Branch points of the bands in a weak cosine potential, and how they move

1. The surface and its branch points

Consider one-dimensional motion with mass m in a real, even potential of period a. Let μ(E) be half the trace of the matrix that carries ψ and dψ/dx across one period. Bloch's condition reads

cos(ka) = μ(E).

This single equation defines every band Eₙ(k), for complex k as well. By the implicit function theorem E is an analytic function of k wherever dμ/dE ≠ 0, so the branch points have to be sought among the zeros of μ′ = dμ/dE.

The zeros Eⱼ of μ are the band energies at k = π/(2a), one in each band. They are real, because they are eigenvalues of a Hermitian problem. They are also simple: differentiation of Bloch's condition gives −a sin(ka) = μ′ dE/dk, whose left side is nonzero there. Since μ is an entire function of order 1/2, Hadamard's theorem gives

μ′/μ = Σⱼ 1/(E − Eⱼ).

For non-real E the imaginary part of the sum is −Im E · Σⱼ 1/|E − Eⱼ|², which is nonzero. Below E₁ the sum is negative. Between neighbouring zeros it falls monotonically from +∞ to −∞. Hence μ′ has exactly one zero E₀ between Eₙ and Eₙ₊₁, and this zero is simple. If the gap between bands n and n+1 is open, |μ| equals 1 at its edges and exceeds 1 inside, so E₀ lies in the gap.

There k₀ = g ± ih, with cosh(ha) = |μ(E₀)|; g = π/a if μ(E₀) < 0 and g = 0 if μ(E₀) > 0, up to reciprocal lattice vectors. Expansion of Bloch's condition gives

−a sin(k₀a) (k − k₀) ≈ ½ μ″(E₀) (E − E₀)²,

so E − E₀ ∝ (k − k₀)^(1/2). A path from the edge of band n at k = g to k₀, once around it and back to k = g ends on band n+1. For a single cosine of nonzero amplitude Ince's theorem states that all gaps are open. All bands are then sheets of one connected Riemann surface.

The Bloch function follows the same root. Let c be the vector of plane-wave coefficients and H(k) the real-symmetric plane-wave matrix, continued to complex k. Multiplying the derivative of (H − E)c = 0 by c from the left gives

(dE/dk) c·c = c·(dH/dk)c,

where the dot product contains no complex conjugation. The right side is proportional to the Wronskian of ψ₋ₖ and ψₖ. It stays nonzero at k₀, because the two functions have different Bloch factors there. Since dE/dk ∝ (k − k₀)^(−1/2), c·c vanishes as (k − k₀)^(1/2). The function normalised to c·c = 1 therefore diverges as (k − k₀)^(−1/4).

For real E in the gap, k = g + iκ with cosh(κa) = |μ(E)|. The decay constant κ reaches its largest value h at E₀, so 1/h is the shortest amplitude decay length in that gap.

2. The question

A model semiconductor channel has the potential 2U cos(2πx/a), with a = 10 nm, an assumed amplitude parameter U = 5 meV and an assumed effective mass of 0.1 electron masses. Energies are measured from the mean potential. Let h₁ belong to the first gap, at k = π/a, and h₂ to the second, at k = 0. What happens to h₁ and h₂ under each of these changes, made separately from the starting state?

(a) U is raised to 10 meV.
(b) The period is raised to 12 nm at fixed U.
(c) The mass is raised to 0.15 electron masses.
(d) U is doubled and the mass is halved.
(e) The sign of U is reversed.
(f) A second harmonic 2U′ cos(4πx/a) is added, with U′ = −0.1 meV.
(g) The same is done with U′ = −0.3 meV.

3. Reasoning

Near a gap two plane waves have energies that separate linearly in q = k − g, while the potential couples them. The squares of detuning and coupling add under a square root. The sheets meet where an imaginary q makes this sum zero. Stronger coupling therefore raises h, and a steeper separation of the two energies lowers it.

(a) The first gap couples its waves directly through U. The second gap couples them in two steps, through U². Both h rise, and h₂ rises by the larger factor.

(b) The width of the first gap stays at 2U to first order. Yet the waves that meet now have smaller wave numbers and separate more slowly in energy. Thus h₁ rises although the gap does not widen. For h₂ there is a further increase, because the intermediate wave is closer in energy.

(c) A larger mass also reduces the slope and the distance to the intermediate wave, so both h rise.

(d) Put z = πx/a and ε₁ = π²ħ²/(2ma²). Division of the Schrödinger equation by ε₁ leaves

−d²ψ/dz² + 2s cos(2z) ψ = (E/ε₁) ψ, s = U/ε₁.

Hence every product ha depends on s alone. Doubling U and halving m leaves s unchanged, so no branch point moves in k, while all energies double.

(e) Reversal of U is a shift of the potential by a/2. It leaves μ(E), and hence every h, unchanged.

(f), (g) The second harmonic couples the waves of the second gap directly. A negative U′ opposes the two-step coupling, whose sign is positive by the calculation below. As U′ becomes more negative, h₂ first falls to zero and then rises again. The first gap keeps its direct coupling U, so h₁ is unchanged to first order.

4. Calculation to leading order

At k = π/a + q the waves with wave numbers ±π/a + q have energies ε₁ ± vq to first order in q, with

v = πħ²/(ma).

With coupling U the two sheets are

E = ε₁ ± √(v²q² + U²).

The root vanishes at q = ±ih₁, where

h₁ = |U|/v = ma|U|/(πħ²).

At k = q the waves with wave numbers ±2π/a + q have energies 4ε₁ ± 2vq. They are coupled through the wave of energy near zero, which contributes U·U/(4ε₁ − 0), and directly through U′:

W = U′ + U²/(4ε₁).

The second-order diagonal shifts of the two waves are equal at q = 0 and cancel from the splitting. Thus

h₂ = |W|/(2v) = ma|W|/(2πħ²).

For U′ = 0 this becomes h₂ = m²a³U²/(4π³ħ⁴). The powers of U, a and m are therefore 1, 1, 1 for h₁ and 2, 3, 2 for h₂.

In the starting state ε₁ = 37.6 meV and s = 0.133. The decay lengths are 1/h₁ = 47.9 nm and 1/h₂ = 2880 nm. The two-step coupling is U²/(4ε₁) = 0.166 meV. Case (f) leaves W positive but smaller. In case (g) W has changed sign, and its magnitude is still below the starting value.

5. Comparison with μ(E)

The leading-order results can be tested by finding the extremum of μ with more plane waves. Put A = E/ε₁. Let M_g be the plane-wave matrix at k = g in units of ε₁, and M⁰_g the same matrix without the potential. Then

1 + μ = [1 + cos(π√A)] det(M_g − A)/det(M⁰_g − A) for g = π/a,
1 − μ = [1 − cos(π√A)] det(M_g − A)/det(M⁰_g − A) for g = 0.

In each line both sides are entire functions of order 1/2 with the same zeros, so they are proportional. Their ratio tends to 1 as A → −∞, which fixes the factor. The determinants are cut off at six waves for g = π/a and at seven for g = 0. At the minimum of the left side, its value is −2 sinh²(ha/2), which yields h.

The table gives each h divided by its starting value. "Predicted" refers to section 4, and "from μ" to the extremum of μ.

Change | h₁ predicted | h₁ from μ | h₂ predicted | h₂ from μ
(a) U raised | 2 | 2.00 | 4 | 3.99
(b) a raised | 1.20 | 1.20 | 1.73 | 1.73
(c) m raised | 1.50 | 1.50 | 2.25 | 2.25
(f) U′ = −0.1 meV | 1 | 1.00 | 0.398 | 0.398
(g) U′ = −0.3 meV | 1 | 1.00 | 0.805 | 0.805

Every pair agrees within 2 percent. Cases (d) and (e) have the factor 1 for both h by the exact arguments of section 3.

6. Two further responses

The opening of the square root also changes. Put q = ih₁ + δ in the first gap. To leading order in U and δ,

E − E₀ = ±√(2iUvδ) for U > 0.

At fixed small |δ| the distance between the sheets is proportional to √(U/(ma)). Change (a) multiplies it by 1.41, whereas change (b) multiplies it by 0.913. A longer period thus moves the branch point away from the real axis and at the same time brings the sheets closer together around it.

The passage from (f) to (g) crosses a point where the second gap closes. To leading order this happens at

U′ = −U²/(4ε₁) = −0.166 meV.

With the seven waves, the even level at k = 0 lies above the odd level when U′ is 9/10 of this value, and below it when U′ is 11/10 of it. Both levels vary continuously with U′, so they coincide in between. At the coincidence h₂ = 0 and μ(E₀) = 1. The expansion of Bloch's condition then becomes

−a²k²/2 ≈ ½ μ″(E₀) (E − E₀)²,

with μ″(E₀) < 0. Its solutions E − E₀ ∝ ±k are analytic in k. The pair of branch points has met on the real axis and disappeared, and the two bands cross linearly there.

The two branch points of the second gap approach the real axis as U′ is lowered from zero, meet there at U′ = −0.166 meV and separate again. The lines show the imaginary parts of their positions k₀ to leading order, divided by the starting value of h₂, with U = 5 meV, a = 10 nm and a mass of 0.1 electron masses held fixed. The points for cases (f) and (g), obtained from the extremum of μ, lie on these lines.

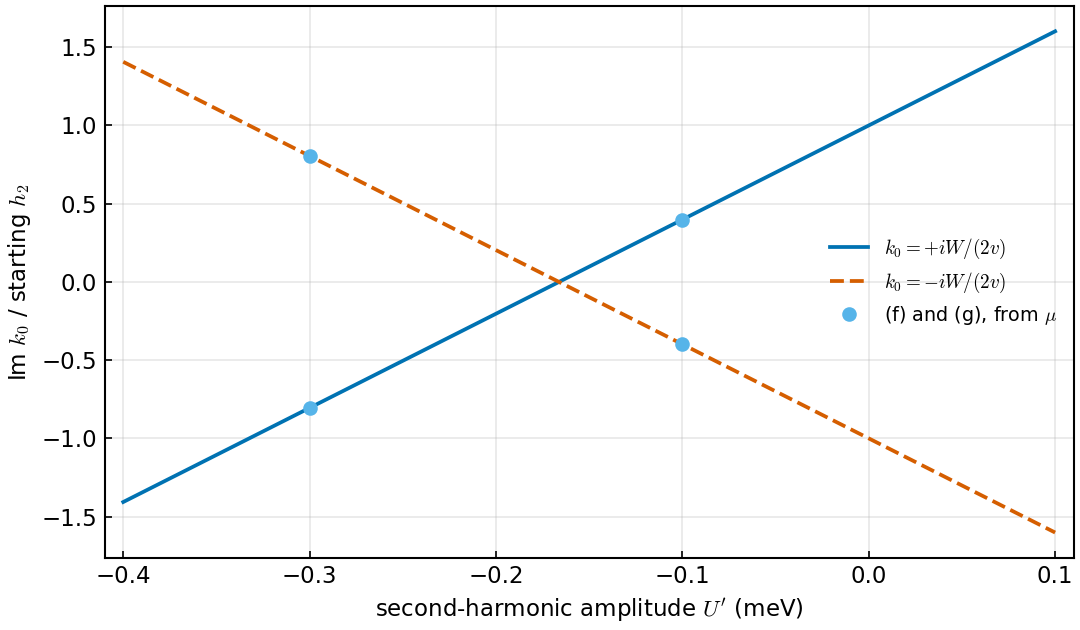

